\section*{Scaling and limits of the path-integral bipolaron}

Two electrons of band mass $m$ form a spin singlet at zero temperature. They move in $D$ dimensions ($D=2$ is a plane inside an isotropic polar crystal) and couple to bulk optical phonons of frequency $\omega$. With $\hbar\omega$ as energy unit and $\sqrt{\hbar/m\omega}$ as length unit, two numbers remain besides $D$:
\begin{equation}
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right),\qquad
U=\frac{\sqrt2\,\alpha}{1-\eta},\qquad \eta=\frac{\varepsilon_\infty}{\varepsilon_s}.
\end{equation}
Paths carry the weight $e^{-S}$, where
\begin{equation}
S=\int\! dt\left[\tfrac12\sum_i\dot{\mathbf r}_i^2+\frac{U}{|\mathbf r_1-\mathbf r_2|}\right]-\frac{\alpha}{\sqrt8}\sum_{i,j}\iint\! dt\,ds\,\frac{e^{-|t-s|}}{|\mathbf r_i(t)-\mathbf r_j(s)|}.
\end{equation}

\subsection*{From three dimensions to two}

Take an isotropic quadratic trial action without linear terms. \textbf{Predict:} which parts of the Feynman--Jensen energy bound depend on $D$?

The kinetic and trial-action parts add over identical components, giving $DK$. Every separation is Gaussian with zero mean and variance $\sigma^2$ per component, so
\begin{equation}
\left\langle \frac1r\right\rangle=\frac{g_D}{\sigma},\qquad g_3=\sqrt{2/\pi},\qquad g_2=\sqrt{\pi/2}.
\end{equation}
Both interactions therefore grow by $g_2/g_3=\pi/2$, while $K$ is multiplied by 2 instead of 3. Factoring out $2/3$ and minimising over the same trial actions gives
\begin{equation}
E_{2D}(\alpha,U)=\tfrac23\,E_{3D}\!\left(\tfrac{3\pi}{4}\alpha,\tfrac{3\pi}{4}U\right).
\end{equation}
The one-polaron bound $E_1(\alpha)$ obeys the same rule without $U$.

\textbf{Predict:} what happens to the binding condition $E<2E_1$? Both sides scale alike and $U/\alpha$ is fixed, so $\eta$ is unchanged and $\alpha_c^{2D}=4\alpha_c^{3D}/3\pi$. A given three-dimensional threshold $\alpha_c=6.8$ at $\eta=0$ becomes $2.9$ in the plane.

\subsection*{Small $\alpha$: separated polarons}

Feynman's one-polaron trial action, with frequencies $v\ge w$, gives
\begin{equation}
E_1=\frac{D(v-w)^2}{4v}-\frac{g_D\alpha}{\sqrt2}\int_0^\infty\!\frac{e^{-\tau}d\tau}{\sqrt{V_{v,w}(\tau)}},\quad
V_{v,w}=\frac{w^2\tau}{v^2}+\frac{(v^2-w^2)(1-e^{-v\tau})}{v^3}.
\end{equation}
Put $D=3$, $v=w(1+\epsilon)$ and $z=\sqrt{1+w}$. To second order,
\begin{equation}
E_1=-\alpha+\tfrac34w\epsilon^2-\alpha\epsilon\,\frac{z-1}{z+1}.
\end{equation}
Minimising over $\epsilon$ leaves $-\alpha^2(z-1)/[3(z+1)^3]$, which is lowest at $z=2$. Hence
\begin{equation}
E_1^{3D}\simeq-\alpha-\frac{\alpha^2}{3^4},\qquad E_1^{2D}\simeq-\frac{\pi\alpha}2-\frac{\pi^2\alpha^2}{6^3}.
\end{equation}
Two distant polarons have twice this energy.

\subsection*{Large $\alpha$: the bound pair}

Let $(\mathbf r_1-\mathbf r_2)/\sqrt2$ oscillate harmonically at frequency $q$, and give $(\mathbf r_1+\mathbf r_2)/\sqrt2$ Feynman's action with frequencies $p,w$. Then
\begin{equation}
E=\frac{D(p-w)^2}{4p}+\frac{Dq}4+g_D\left[U\sqrt q-\sqrt2\,\alpha\int_0^\infty\! e^{-\tau}\left(\frac1{\sigma_-}+\frac1{\sigma_+}\right)d\tau\right],
\end{equation}
with $2\sigma_\mp^2=V_{p,w}+(1\mp e^{-q\tau})/q$.

\textbf{Predict:} how do $p$ and $q$ grow? Kinetic energy $\propto q$ balances attraction $\propto\alpha\sqrt q$, so both grow as $\alpha^2$. With $\tan^2\phi=p/q$, minimising the leading terms over $q$ gives
\begin{equation}
E\simeq-\frac{g_D^2\alpha^2}{D}M^2,\qquad M=\max_\phi\,\cos\phi\left(4\sin\phi-\frac{\sqrt2}{1-\eta}\right).
\end{equation}
Since $2E_1\simeq-g_D^2\alpha^2/D$, binding requires $M>1$. The boundary $M=1$ has $t=\tan\phi$ with $t^3+t=4$, and
\begin{equation}
\eta_c=1-\frac{\sqrt t}{\sqrt2\,(t^2-1)}=0.0786
\end{equation}
for either $D$. For small $\eta$, $M\simeq 1.071-0.847\,\eta$.

Two corrections of order $\alpha^0$ follow. Centre motion contributes $-Dw/2+Dw^2/4$, lowest at $w=1$, where it is $-D/4$. Short times contribute $-Dc$, with $s=\tan^2\phi$ and
\begin{equation}
c=\frac{1}{\sqrt2M\cos\phi}\int_0^\infty\!\left(\frac1{\sqrt{h_-}}+\frac1{\sqrt{h_+}}-\frac2{\sqrt{h_\infty}}\right)dx,
\end{equation}
where $2h_\mp=(1-e^{-sx})/s+1\mp e^{-x}$ and $2h_\infty=1+1/s$. Each separate polaron instead gains $-D(\ln2+\frac14)$. The binding energy is therefore
\begin{equation}
W=2E_1-E\simeq\frac{g_D^2\alpha^2}{D}(M^2-1)-D\left(2\ln2+\tfrac14-c\right).
\end{equation}

\subsection*{Crossovers}

The leading weak and strong one-polaron energies are equal at $\alpha=3\pi$ in three dimensions and at $\alpha=4$ in two. \textbf{Predict:} where does $W$ vanish?
\begin{equation}
\alpha_*=\frac D{g_D}\sqrt{\frac{2\ln2+\frac14-c}{M^2-1}}.
\end{equation}
At $\eta=0$ this two-term estimate is $6.75$ in three dimensions, which differs from the given threshold by 0.7\%, and $2.87$ in two.

\subsection*{A model oxide channel}

Consider a model two-dimensional channel in a polar oxide, with assumed $m=2\,m_e$, $\hbar\omega=50$ meV, $\varepsilon_\infty=5$ and $\varepsilon_s=200$. Then $\eta=0.0250$ and $\alpha=4.55$, above the estimate $\alpha_*=3.36$ for this $\eta$. The two-term binding energy is $38$ meV: in this model the pair is bound.

How much stronger must the coupling be when $\eta$ grows? The curves show the two-term estimate $\alpha_*$ against $\eta$ for $D=3$ and $D=2$, with binding above each curve, and the point marks the model channel. Both thresholds rise ever more steeply towards $\eta_c=0.0786$, and the channel lies above the curve for the plane.

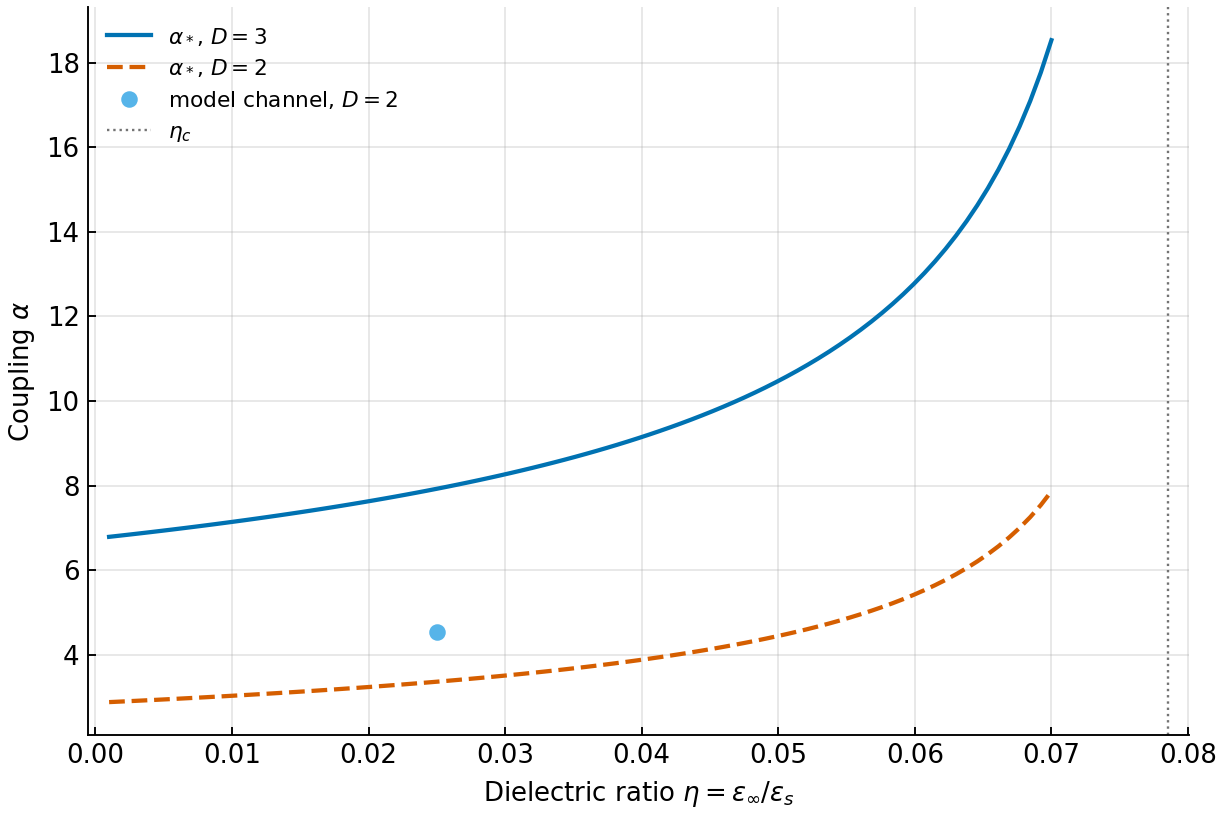

